Grating semicircle at grazing incidence: what if the beam is not parallel to the lines?

Geometry and premises

Take x along the lines, y across them and z along the outward surface normal. The lines are uniform along x and periodic along y with pitch p. A plane wave of wavelength λ arrives from vacuum at grazing angle αi and scatters elastically back into vacuum. The angle φ is the azimuth between the plane of incidence and the lines, positive when the beam has a component along +y. The order n counts momentum transfer along +y in steps of 2π/p.

Where the assumption enters

The incident direction cosines are

(cos αi cos φ, cos αi sin φ, −sin αi).

Uniformity along x preserves the first component. Periodicity adds nλ/p to the second. The third becomes sin αf, where αf is the exit angle. Since the squares must sum to 1,

sin²αf = 1 − cos²αi cos²φ − (cos αi sin φ + nλ/p)²
= sin²αi − (nλ/p)² − 2n(λ/p) cos αi sin φ.

The assumption is φ = 0. It removes the last term and leaves

sin²αf + (nλ/p)² = sin²αi.

In the plane of the y and z direction cosines this is a semicircle of radius sin αi, and the reflected propagating orders satisfy |n| ≤ p sin αi/λ.

First correction

Let βn be the exit angle of order n at φ = 0. Differentiating sin²αf with respect to φ at φ = 0 gives

2 sin βn cos βn (dαf/dφ) = −2n(λ/p) cos αi,

so to first order, with φ in radians,

Δαf = −nφ(λ/p) cos αi / (sin βn cos βn).

This expansion requires 2|nφ|(λ/p) cos αi ≪ sin²βn. The shift is odd in n: for φ > 0, positive orders sink towards the horizon and negative orders rise. Order 0 stays at αi.

The orders still lie on a semicircle, now of radius √(sin²αi + cos²αi sin²φ). Its radius has no term linear in φ. The first-order effect is therefore a slide of the orders along the arc.

Size for 50 nm pitch resist lines

At 6 keV the wavelength is 0.207 nm. With p = 50 nm and αi = 0.8°, p sin αi/λ = 3.38, so the aligned grating has reflected orders −3 to +3. For an assumed misalignment φ = 0.02°:

• n = +1: β = 0.764°; first-order shift −0.00620°; full shift −0.00622°
• n = +2: β = 0.645°; first-order shift −0.0147°; full shift −0.0149°
• n = +3: β = 0.368°; first-order shift −0.0386°; full shift −0.0409°
• n = −3: β = 0.368°; first-order shift 0.0386°; full shift 0.0368°

For n = +3 the first-order shift is 10.5% of the aligned exit angle in magnitude. The small sin β3 in the denominator amplifies it.

When an order disappears

A positive order reaches the horizon when the full expression for sin²αf vanishes:

sin φc = [sin²αi − (nλ/p)²] / [2n(λ/p) cos αi].

For n = +3 this gives φc = 0.0953°. Beyond that azimuth, order +3 is evanescent although the aligned formula still counts it as propagating.

The first-order expansion fails as order +3 approaches the horizon, which the plot shows through the exit angle of this order against φ, at 6 keV, p = 50 nm and αi = 0.8°. The full curve bends away from the straight line and drops ever more steeply towards zero at φc, where the first-order result still gives an exit angle of 0.184°.

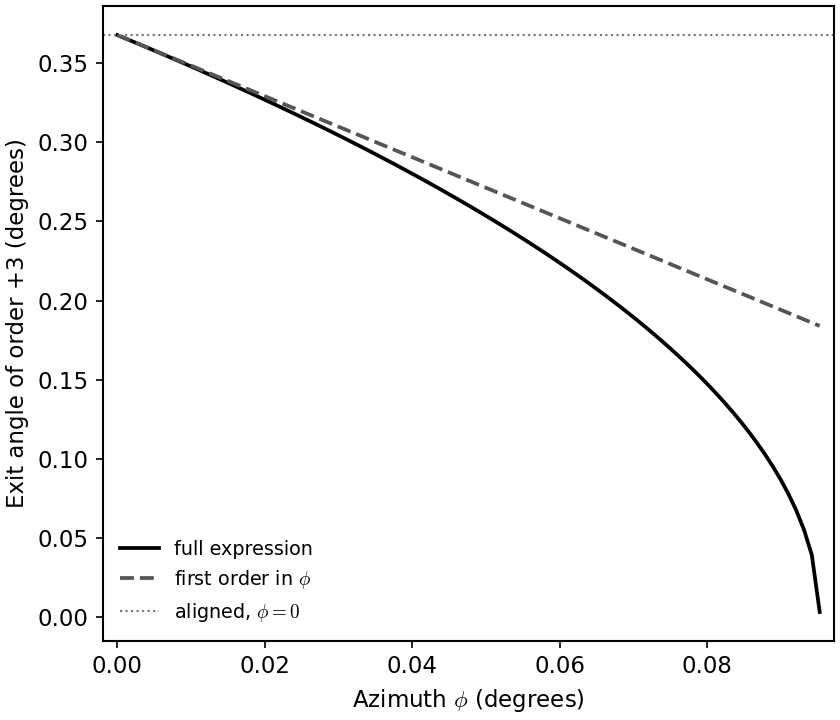

